# Point-contact spectroscopy of the electron-phonon interaction: margin notes

**Conventions.** A flat insulating screen at $z=0$ has a circular hole of radius $a$ and diameter $d=2a$. The metal on both sides has a spherical Fermi surface with wave number $k_F$, velocity $v_F$, mass $m$ and density of states $N_0=mk_F/2\pi^2\hbar^2$ per spin and volume. The charge quantum is $e>0$. The left reservoir is filled up to $\mu+eV$ and the right one up to $\mu$, with $V>0$. The current $I$ is $e$ times the net electron flow from left to right, and $R=dV/dI$ is the differential resistance.

**Premises.** The temperature is zero, the phonons are in equilibrium, $eV\ll E_F$, $k_Fd\gg1$, and elastic scattering is absent. Paths between collisions are straight lines, with specular reflection at the screen. Phonon emission is kept to first order.

## Note 1. At "the contact has a resistance even without scattering"

**Problem.** Find $R$ without phonons.

**Solution.** Left-moving and right-moving electrons cancel below $\mu$. The remaining window of width $eV$ holds $2N_0eV$ states per volume, of which those with $v_z>0$ are fed from the left. Their flux involves the angular mean

$$\int_{v_z>0}\frac{d\Omega}{4\pi}\cos\vartheta=\frac14 ,$$

where $\vartheta$ is measured from the $z$ axis. Multiplication by the hole area $\pi d^2/4$ gives

$$\frac1R=2e^2N_0\,\frac{v_F}{4}\,\frac{\pi d^2}{4}=\frac{\pi e^2N_0v_Fd^2}{8}=\frac{2e^2}{h}\left(\frac{k_Fd}{4}\right)^2 .$$

This is the Sharvin resistance. It is independent of $V$, so any curvature of $I(V)$ comes from the collisions.

## Note 2. At "inelastic backscattering reduces the current"

**Problem.** An electron at position $\mathbf r$ emits a phonon and changes its direction from $\mathbf n$ to $\mathbf n_1$. Which of these events change the transferred charge?

**Solution.** In NEGF the out-scattering term is the product $\Sigma^>(E)\,G^<(E)$. At zero temperature the lowest-order self-energy $\Sigma^>(E)$ contains $G^>(E-\varepsilon)$, where $\varepsilon$ is the phonon energy. In the quasiclassical limit $G^<$ carries the occupation $f$ and $G^>$ carries $1-f$. The rate is therefore a golden-rule rate with the factor $f(\mathbf n,E)\,[1-f(\mathbf n_1,E-\varepsilon)]$.

Each occupation is that of the reservoir from which the path arrives. A filled initial state and an empty final state at lower energy require

- a path $\mathbf n$ that arrives from the left reservoir,
- a path $\mathbf n_1$ that, traced backwards, arrives from the right reservoir,
- $\mu<E-\varepsilon$ and $E<\mu+eV$.

Take $\mathbf r$ on the right side. The electron has come through the hole and would have stayed on the right. The collision matters if $\mathbf n_1$ leads back into the hole, and then one transfer is lost.

Take $\mathbf r$ on the left side. The final state has to be one that comes out of the hole, so the electron ends on the left. A transfer is lost if $\mathbf n$ was heading into the hole.

Each effective event thus costs one electron charge, and the two sides are mirror images. All other allowed events leave the transferred charge unchanged.

## Note 3. At "the second derivative gives the spectrum"

**Problem.** Define the angle-resolved Eliashberg function $\alpha^2F(\varepsilon,\theta)$, with $\theta$ the angle between $\mathbf n$ and $\mathbf n_1$, so that the emission rate into an empty final state is

$$\frac{2\pi}{\hbar}\,\alpha^2F(\varepsilon,\theta)\,d\varepsilon\,\frac{d\Omega_1}{4\pi}.$$

Find $d^2I/dV^2$.

**Solution.** Let $U(\mathbf n,\mathbf n_1)$ be the volume, on both sides together, in which the event is effective. Define

$$B(\varepsilon)=\int\frac{d\Omega}{4\pi}\int\frac{d\Omega_1}{4\pi}\,U(\mathbf n,\mathbf n_1)\,\alpha^2F(\varepsilon,\theta).$$

The initial energy runs from $\mu+\varepsilon$ to $\mu+eV$, an interval of length $eV-\varepsilon$. Hence

$$\delta I=-e\,(2N_0)\,\frac{2\pi}{\hbar}\int_0^{eV}d\varepsilon\,(eV-\varepsilon)\,B(\varepsilon).$$

The first derivative with respect to $V$ removes the linear factor and leaves $e\int_0^{eV}B\,d\varepsilon$. The second one acts on the upper limit:

$$\frac{d^2I}{dV^2}=-\frac{4\pi e^3N_0}{\hbar}\,B(eV).$$

The triangular energy window is the reason why two derivatives are needed to reach the spectrum at $\varepsilon=eV$.

## Note 4. At "after integration over the coordinates"

**Problem.** Find $U(\mathbf n,\mathbf n_1)$.

**Solution.** On the right side the effective points lie in two beams that start from the hole, one along $\mathbf n$ and one along $\mathbf m=-\mathbf n_1$, with $n_z>0$ and $m_z>0$. At height $z$ each beam cuts out a disc of radius $a$. The disc centres are separated by $s=zD$, where

$$D=\left|\frac{\mathbf n}{n_z}-\frac{\mathbf m}{m_z}\right|=\frac{|\mathbf n\,m_z-\mathbf m\,n_z|}{n_zm_z}.$$

The overlap area of the discs is $A(s)=4\int_{s/2}^{a}\sqrt{a^2-x^2}\,dx$. Exchanging the order of integration gives

$$\int_0^{2a}A(s)\,ds=\int_0^a 8x\sqrt{a^2-x^2}\,dx=\frac{8a^3}{3}=\frac{d^3}{3}.$$

Since $dz=ds/D$, one side contributes $d^3/3D$. With the equal contribution of the left side,

$$U=\frac{2d^3}{3}\,\frac{n_zm_z}{|\mathbf n\,m_z-\mathbf m\,n_z|}\qquad(n_z>0,\ m_z>0),$$

and $U=0$ otherwise. The cube of $d$ is the effective collision volume; the area in $1/R$ will cancel two of its powers.

## Note 5. At "the factor K(θ)"

**Problem.** For fixed $\theta$, average $U$ over all orientations of the pair $\mathbf n,\mathbf n_1$.

**Solution.** Let $\beta=\pi-\theta$ be the angle between $\mathbf n$ and $\mathbf m$. Rotating the pair is equivalent to rotating the contact axis $\hat{\mathbf z}$. Use polar coordinates $(\eta,\varphi)$ of $\hat{\mathbf z}$ about $\mathbf n\times\mathbf m$:

$$n_z=\sin\eta\cos\varphi,\qquad m_z=\sin\eta\cos(\varphi-\beta).$$

The denominator is a double cross product,

$$|\mathbf n\,m_z-\mathbf m\,n_z|=|\hat{\mathbf z}\times(\mathbf n\times\mathbf m)|=\sin\beta\,\sin\eta .$$

Both projections are positive for $\beta-\pi/2<\varphi<\pi/2$. The average of the fraction in $U$ is

$$\frac{1}{4\pi\sin\beta}\int_0^\pi\sin^2\eta\,d\eta\int_{\beta-\pi/2}^{\pi/2}\cos\varphi\cos(\varphi-\beta)\,d\varphi
=\frac{(\pi-\beta)\cos\beta+\sin\beta}{16\sin\beta}.$$

Inserting $\beta=\pi-\theta$ turns this into

$$\frac{1}{16}\left(1-\frac{\theta}{\tan\theta}\right)=\frac{K(\theta)}8,\qquad K(\theta)=\frac12\left(1-\frac{\theta}{\tan\theta}\right).$$

Therefore $\langle U\rangle_\theta=d^3K(\theta)/12$. The weight vanishes at $\theta=0$ and diverges at $\theta=\pi$, where the two beams coincide. The divergence is integrable, because

$$\frac12\int_0^\pi K(\theta)\sin\theta\,d\theta=\frac14\int_0^\pi(\sin\theta-\theta\cos\theta)\,d\theta=1 .$$

**Check by another route.** For scattering independent of angle, the mean of $U$ over all directions is $2\int_{z>0}(\Omega/4\pi)^2d^3r$, with $\Omega(\mathbf r)$ the solid angle of the hole. This $\Omega$ is harmonic, equals $2\pi$ on the hole and 0 on the screen, so that

$$\Omega=2\pi a\int_0^\infty J_1(ka)J_0(k\rho)e^{-kz}\,dk .$$

The orthogonality of the functions $J_0(k\rho)$ gives

$$\int_{z>0}\Omega^2\,d^3r=4\pi^3a^3\int_0^\infty\frac{J_1^2(u)}{u^2}\,du=4\pi^3a^3\,\frac{4}{3\pi}=\frac{16\pi^2a^3}{3}.$$

The mean volume is then $2a^3/3=d^3/12$, in agreement with the unit mean of $K$.

## Note 6. At "one obtains"

**Problem.** Assemble the point-contact spectrum and find its dependence on $R$.

**Solution.** Define the point-contact function as the weighted angular mean

$$g_{PC}(\varepsilon)=\frac12\int_0^\pi K(\theta)\,\alpha^2F(\varepsilon,\theta)\sin\theta\,d\theta .$$

Note 5 gives $B=d^3g_{PC}/12$. From $R=(dI/dV)^{-1}$ follows $R^{-1}dR/dV=-R\,d^2I/dV^2$. To first order the prefactor $R$ is the Sharvin value, and

$$\frac1R\frac{dR}{dV}=\frac{8}{\pi e^2N_0v_Fd^2}\cdot\frac{\pi e^3N_0d^3}{3\hbar}\,g_{PC}(eV),$$

$$\boxed{\frac1R\frac{dR}{dV}=\frac{8ed}{3\hbar v_F}\,g_{PC}(eV)}$$

Eliminating $d$ with the Sharvin formula and $\hbar k_Fv_F=2E_F$ yields

$$\frac1R\frac{dR}{dV}=\frac{16e}{3E_F}\sqrt{\frac{h}{2e^2R}}\;g_{PC}(eV).$$

At fixed material and voltage the relative signal scales as $d$, or as $R^{-1/2}$. A contact with four times the resistance gives half the relative signal.

## Note 7. At "g_PC resembles the Eliashberg function"

**Problem.** Compare $g_{PC}$ with the angular mean $\alpha^2F(\varepsilon)$ in two cases: (a) scattering independent of angle; (b) scattering without umklapp by one phonon branch with linear dispersion, a squared coupling proportional to the phonon wave number $q$, and a Debye cutoff $q_D$ at energy $\varepsilon_D$.

**Solution.** (a) The unit mean of $K$ gives $g_{PC}(\varepsilon)=\alpha^2F(\varepsilon)$.

(b) Both electron states lie on the Fermi sphere, so $q=2k_F\sin(\theta/2)$. Let $x=\sin(\theta/2)$ and $x_D=q_D/2k_F$. A phonon energy $\varepsilon$ then fixes the angle $\theta_\varepsilon$ through

$$\sin\frac{\theta_\varepsilon}{2}=x_D\,\frac{\varepsilon}{\varepsilon_D}.$$

The angular measure is $\tfrac12\sin\theta\,d\theta=2x\,dx$. Together with the coupling proportional to $x$ it gives $\alpha^2F(\varepsilon)\propto\varepsilon^2$. The weight is evaluated at the fixed angle:

$$g_{PC}(\varepsilon)=K(\theta_\varepsilon)\,\alpha^2F(\varepsilon).$$

For small angles $K\to\theta^2/6$, hence $g_{PC}\propto\varepsilon^4$ at low energy. The two additional powers express that small-angle scattering rarely returns an electron to the hole.

The cutoff follows from counting. With $n$ atoms per volume and $Z$ conduction electrons per atom, $q_D^3=6\pi^2n$ and $k_F^3=3\pi^2Zn$, so $x_D=(4Z)^{-1/3}$.

## Note 8. At "the second harmonic is recorded"

**Problem.** A small alternating current produces the rms voltage $V_1$ across the contact at the drive frequency. Find the rms voltage $V_2$ at twice that frequency.

**Solution.** Let $i_0$ be the current amplitude. The second-order Taylor term is $\tfrac12V''(I)\,i_0^2\cos^2\omega t$, whose second-harmonic amplitude is $V''i_0^2/4$. Here $V''=dR/dI=R\,dR/dV$, and $Ri_0=\sqrt2\,V_1$. To second order in the modulation,

$$V_2=\frac{V_1^2}{2\sqrt2}\,\frac1R\frac{dR}{dV}.$$

## Note 9. At a nanofabricated aluminium contact

**Problem.** An Al contact has a hole of diameter 10 nm. Take the phonon cutoff from the Debye temperature and estimate the spectrum at a bias of 30 mV with a modulation $V_1$ of 1 mV rms.

**Solution.** The compiled Debye temperature of fcc Al is 428 K (listed by Wikipedia, temperature not stated). In a Debye model $\varepsilon_D=k_B\Theta_D$, and the spectrum ends at

$$V_D=k_B\Theta_D/e,$$

which is 36.9 mV. The modulated voltage stays below this edge.

The electrons are those of a free-electron model with an assumed $v_F$ of 2 × 10⁶ m/s and the free-electron mass. The model has $E_F$ = 11.4 eV and a Sharvin resistance of 6.92 Ω. For the coupling assume

$$\alpha^2F(\varepsilon)=A_D\left(\frac{\varepsilon}{\varepsilon_D}\right)^2\quad(\varepsilon<\varepsilon_D),$$

and zero above, with an assumed $A_D$ of 0.3. Case (b) of Note 7 also needs $Z$, assumed to be 3, which gives $x_D$ = 0.437.

First-order treatment requires a hole smaller than the inelastic path. At excitation energy $\varepsilon_D$ and with empty final states, the total emission rate is $(2\pi/\hbar)\int_0^{\varepsilon_D}\alpha^2F\,d\varepsilon$, so

$$\ell=\frac{3\hbar v_F}{2\pi A_D\varepsilon_D}.$$

This is 56.8 nm, more than five times $d$.

The prefactor $8ed/3\hbar v_F$ is 20.3 V⁻¹. The first-order relative rise of $R$ between zero bias and $V_D$ is this prefactor times $\int_0^{V_D}g_{PC}(eV)\,dV$. The model results are:

| Quantity | (a) angle-independent | (b) without umklapp |
|---|---|---|
| $g_{PC}$ at the bias | 0.198 | 0.0181 |
| $R^{-1}dR/dV$ at the bias (V⁻¹) | 4.02 | 0.367 |
| $V_2$ (µV) | 1.42 | 0.130 |
| Rise of $R$ up to $V_D$ (%) | 7.47 | 0.623 |

Both columns have the same $\alpha^2F(\varepsilon)$ and the same edge. Their signals at the bias differ by the factor $K(\theta_\varepsilon)$ = 0.0912. In this model the edge position yields the phonon cutoff, while the height yields the coupling after the angular distribution has been specified.

$R^{-1}dR/dV$ is plotted against the bias $V$ for both cases, with $d$ = 10 nm, $\Theta_D$ = 428 K, $v_F$ = 2 × 10⁶ m/s, $A_D$ = 0.3 and, in case (b), $Z$ = 3 held fixed. Both curves drop to zero at $V_D$, but the one without umklapp stays far lower and gathers its signal closer to the edge.

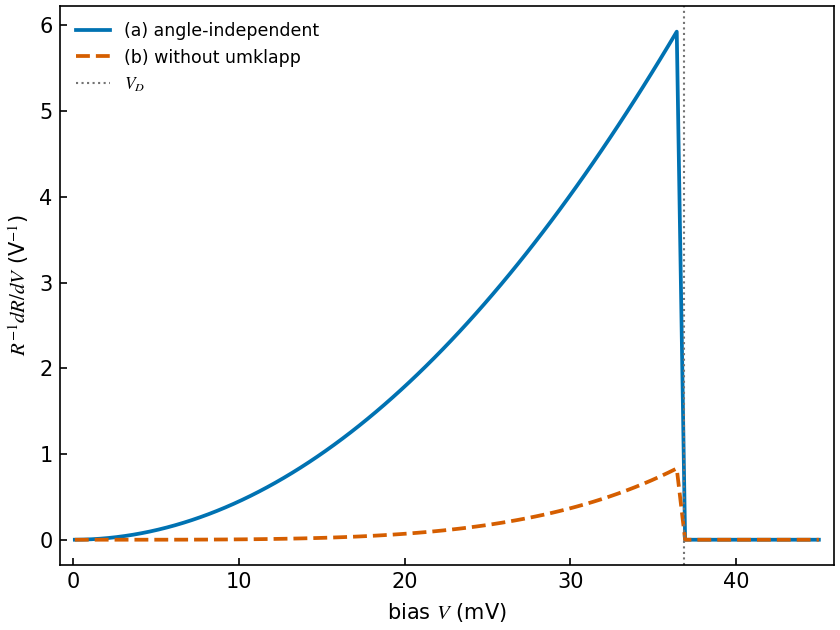

